# Disentanglement of N atoms from a cavity field: response to changed conditions

## Statement

$N$ rubidium atoms, modelled as two-level systems with upper state $|{\uparrow}\rangle$, cross a lossless resonant mode together with equal, constant coupling $g$. In the interaction picture and rotating-wave approximation,

$$H=\hbar g\,(aJ_++a^\dagger J_-),$$

where $a$ annihilates a photon and the collective spin has $J=N/2$. Let $|m\rangle$ be the eigenstates of the dipole $J_x$, with $|{\pm J}\rangle=[(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2]^{\otimes N}$. The field starts in the coherent state $|\alpha\rangle$, $\alpha=\sqrt{\bar n}$. For $\bar n\to\infty$ at fixed $N$ and $gt/\sqrt{\bar n}$,

$$|m\rangle|\alpha\rangle\to e^{-i\varphi_mJ_z}|m\rangle\otimes|\Phi_m\rangle,\qquad \varphi_m=\frac{mgt}{\sqrt{\bar n}},\tag{1}$$

where the field state $|\Phi_m\rangle$ has phase $-\varphi_m$. At

$$t_*=\frac{\pi\sqrt{\bar n}}{Ng}\tag{2}$$

every superposition of $|{\pm J}\rangle$ reaches the attractor $|A\rangle=[(|{\uparrow}\rangle+i|{\downarrow}\rangle)/\sqrt2]^{\otimes N}$, and its weights pass to a field cat with opposite phases $\mp\pi/2$. For $N=1$ this covers every initial atomic state. The field components meet again at the revival time $2t_*$. For equal weights the atomic purity $P=\mathrm{Tr}\,\rho^2$ is

$$P=\tfrac12\left[1+\sin^{2N}\frac{\pi t}{2t_*}\right],\qquad 0<t<2t_*.\tag{3}$$

## Question

Two atoms enter in $(|J\rangle+|{-J}\rangle)/\sqrt2$, with $\bar n$ = 100 and an assumed $g/2\pi$ = 25 kHz. The crossing time is $\tau=t_*$ = 0.100 ms. At fixed $\tau$, how do $t_*$ and the exit purity respond to a change of $N$, $\bar n$, $g$ or the preparation?

**Reasoning.** The two components rotate at $\pm Ng/(2\sqrt{\bar n})$.

- Removing an atom or quadrupling $\bar n$ doubles $t_*$: the atoms leave before their states coincide.
- Adding an atom shortens $t_*$ by a third, and raising $g$ by a third shortens it by a quarter: the atoms leave after the coincidence.
- Exciting both atoms leaves $t_*$ unchanged but populates $m=0$, which does not rotate and misses the attractor.

Each change therefore lowers $P$. For small changes of $g$ and $\bar n$, expanding (3) about its maximum gives

$$1-P\simeq\frac{N\pi^2}{8}\left(\frac{\delta g}{g}-\frac{\delta\bar n}{2\bar n}\right)^2.$$

**Calculation.** The limiting purities follow from (3) and, in the last row, (5). The finite-$\bar n$ values come from evolving the model with the unexpanded elements (4) and tracing out the field.

| Change | $t_*$ (ms) | $P$, limit | $P$, finite $\bar n$ |
|---|---|---|---|
| None | 0.100 | 1.000 | 0.989 |
| $N=1$ | 0.200 | 0.750 | 0.748 |
| $N=3$ | 0.0667 | 0.562 | 0.554 |
| $\bar n\to4\bar n$ | 0.200 | 0.625 | 0.624 |
| $g\to4g/3$ | 0.0750 | 0.781 | 0.771 |
| Start in $\vert{\uparrow\uparrow}\rangle$ | 0.100 | 0.750 | 0.744 |

Doubling $\tau$ along with quadrupling $\bar n$ restores the coincidence and gives $P$ = 0.997.

## Proof

Let $|\mu,n\rangle$ have $J_z=\mu$ and $n$ photons. $H$ conserves $M=n+\mu$, with

$$\langle\mu+1,n-1|H|\mu,n\rangle=\hbar g\sqrt{(M-\mu)(J-\mu)(J+\mu+1)}.\tag{4}$$

Each block expands as

$$\frac{H}{\hbar g}=2\sqrt{M+\tfrac12}\,J_x-\frac{J_zJ_x+J_xJ_z}{2\sqrt{M+\frac12}}+O(M^{-3/2}).$$

The second term has no diagonal elements in the basis $|m\rangle$, so the eigenfrequencies are $2mg\sqrt{M+1/2}+O(gM^{-3/2})$ and the eigenvectors tend to $|m\rangle$. Shifting $n$ by $\mu$ changes the coherent-state amplitudes by relative order $\bar n^{-1/2}$, so in the limit $|m\rangle|\alpha\rangle$ contains eigenvectors of that $m$ alone. Their phases separate:

$$2mgt\sqrt{n+\mu+\tfrac12}=2mgt\sqrt{n+\tfrac12}+\mu\varphi_m+O(\bar n^{-1/2}).$$

This gives (1), with $|\Phi_m\rangle=e^{-2imgt\sqrt{a^\dagger a+1/2}}|\alpha\rangle$. The exponent's slope in $n$ rotates the field by $-\varphi_m$; its curvature shears the state, leaving a phase spread of order $\bar n^{-1/2}$. Field states with distinct phases thus become orthogonal, and initial weights $p_m$ give

$$P=\sum_{m,m'}p_mp_{m'}\left|\langle m'|e^{i(\varphi_{m'}-\varphi_m)J_z}|m\rangle\right|^2.\tag{5}$$

For $m=\pm J$ the spins point along the azimuths $\varphi_J$ and $\pi-\varphi_J$, with squared overlap $\sin^{2N}\varphi_J$. Both point along $+y$ at $\varphi_J=\pi/2$, which proves (2); equal weights in (5) give (3).

The state $|{\uparrow\uparrow}\rangle$ has $p_{\pm1}=1/4$ and $p_0=1/2$. At $t_*$ it becomes an equal mixture of $|A\rangle$ and $|0\rangle$. Since $|\langle A|0\rangle|^2=1/2$, its purity is $3/4$.

The plot below follows the limiting purities (3) and (5) in time for the six rows of the table, each changed from $N=2$, $\bar n$ = 100 and $g/2\pi$ = 25 kHz; the points are the finite-$\bar n$ values at the exit time $\tau$ = 0.100 ms. The unchanged curve reaches $P=1$ exactly at $\tau$, whereas an extra atom or a stronger coupling moves the peak earlier, and with one atom or $4\bar n$ the purity is still rising at the exit. Starting in $|{\uparrow\uparrow}\rangle$ keeps the peak at $\tau$ but lowers it to $3/4$.

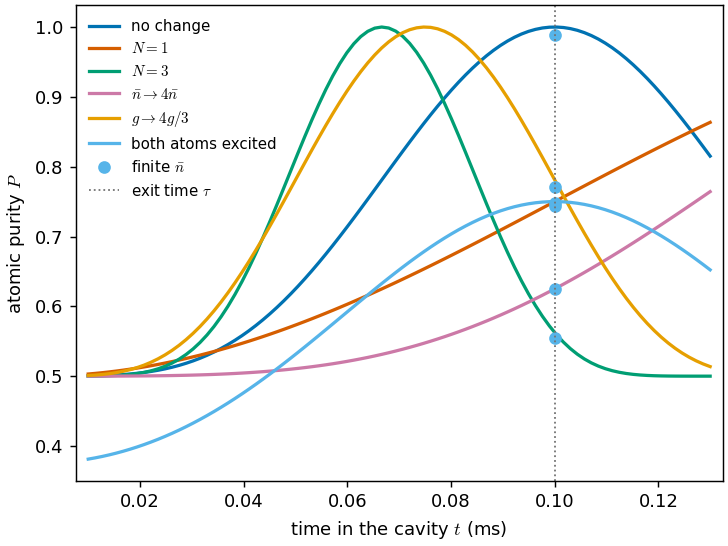

